Lock-in of a Frank–van der Merwe chain

Model an atomic row of the Au(111) herringbone reconstruction as a classical chain at zero temperature. Atom n sits at na − u on a rigid substrate of period a, with p equal wells per period and potential W(1 − cos pφ), where φ = 2πu/a. Springs of constant γ and natural length a(1 − m) join neighbours; m > 0 is the misfit. Take u to be smooth in x = na and replace differences by derivatives. The energy per unit x is

f = (κ/2)(φ′ − δ)² + V(1 − cos pφ),

with κ = γa³/(4π²), δ = 2πm/a and V = W/a.

The smallest model is one cell of adjustable length L, across which θ = pφ advances by 2π.

Predict: does δ enter the equation for θ?

No, because it multiplies a total derivative. The Euler–Lagrange equation is

θ″ = (sin θ)/d², with d = √(κ/V)/p.

For infinite L, θ = 4 arctan exp(x/d). This discommensuration, or soliton, has width d and phase step 2π/p in φ. Relative to the locked state φ = 0, it costs 8Vd − 2πκδ/p, which turns negative above

δc = (4/π)√(V/κ).

For finite L, one integration gives

θ′ = [2/(kd)]√(1 − k²cos²(θ/2)), 0 < k < 1.

Let K and E be the complete elliptic integrals of modulus k. Integrating 1/θ′ over θ gives

L = 2kKd.

The cell average of f, minus the locked value κδ²/2, is

g = (8Vd/L)(E/k − δ/δc) − 2(1/k² − 1)V.

Predict: which k minimises g?

Since ∂(E/k)/∂k = −K/k², two terms cancel, leaving

∂g/∂k = −(8Vd/L²)(∂L/∂k)(E/k − δ/δc).

As k rises, L grows and E/k falls from infinity to 1. For δ ≤ δc the chain therefore stays locked. Above δc the minimum has g < 0 and lies at

δ/δc = E/k.

The dimensionless soliton density, defined as the mean slope 2π/L over the peak slope 2/(kd), is nₛ = (π/2)/K.

Predict: does the diffraction peak jump at δc?

A cell holds L/a atoms in a real length L − a/p. The row's Bragg wavenumber q thus exceeds qc = 2π/a by

q − qc = 2π/(pL − a).

Put ε = δ/δc − 1, η = 1 − k² and Λ = ln(4/√η). As η → 0, K ≈ Λ and E ≈ 1 + (η/2)(Λ − 1/2), so

ε ≈ 4(1 + L/d)exp(−L/d).

To leading order L ≈ d ln(1/ε), and the shift vanishes continuously:

q − qc ≈ 2π/[pd ln(1/ε)].

For numbers, assume a = 0.29 nm, W = 5 meV and p = 2, standing for fcc and hcp sites. Assume also γ = (√2)aC₄₄ = 17.2 N/m, the nearest-neighbour fcc spring that reproduces gold's compiled room-temperature C₄₄ = 42 GPa (Blaschke). The model has d = 0.981 nm and unlocks at a misfit of 2.99%. The last column below evaluates the limiting law for ε.

ε | L (nm) | nₛ | q − qc (nm⁻¹) | 4(1 + L/d)exp(−L/d)
0.1 | 5.41 | 0.553 | 0.597 | 0.105
0.001 | 10.6 | 0.292 | 0.302 | 0.00100
0.000001 | 17.8 | 0.173 | 0.178 | 1.00 × 10⁻⁶

Predict: can an infinite chain do better than one repeated cell?

No. Its equation is a pendulum's, whose solutions stay bounded or rotate. Bounded and backward-rotating solutions gain nothing from the term −κδφ′ on average, so they have g ≥ 0. Forward-rotating solutions repeat our cell. The one-cell formulas are therefore the general ground-state result of f, for any p.

The excess misfit ε runs along a logarithmic axis in the plot of the ground-state shift q − qc, with a = 0.29 nm, p = 2 and d = 0.981 nm held fixed. The shift vanishes so slowly as ε → 0 that it can look like a jump: it is still 0.178 nm⁻¹ at ε = 0.000001. The leading-order law 2π/[pd ln(1/ε)] lies above the full result and approaches it only gradually.

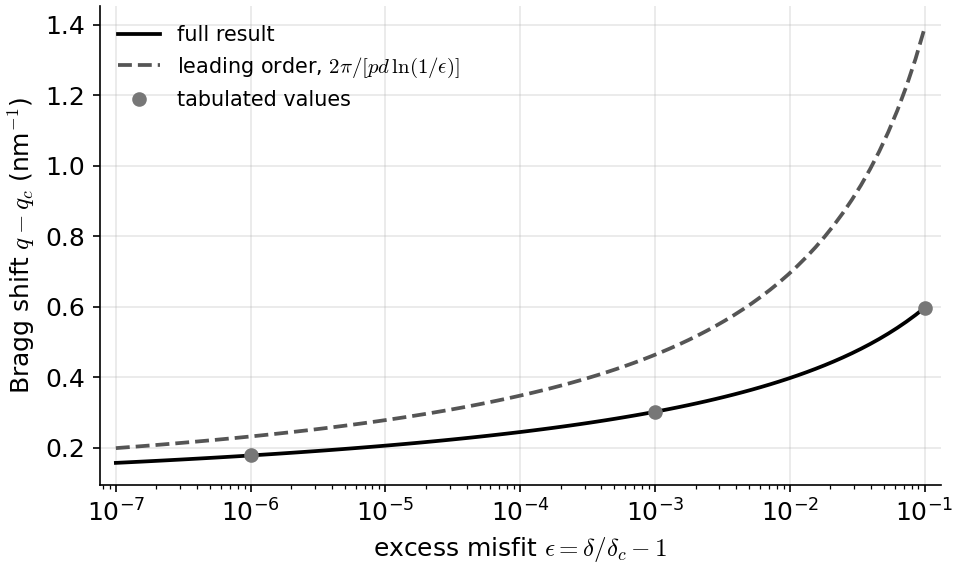

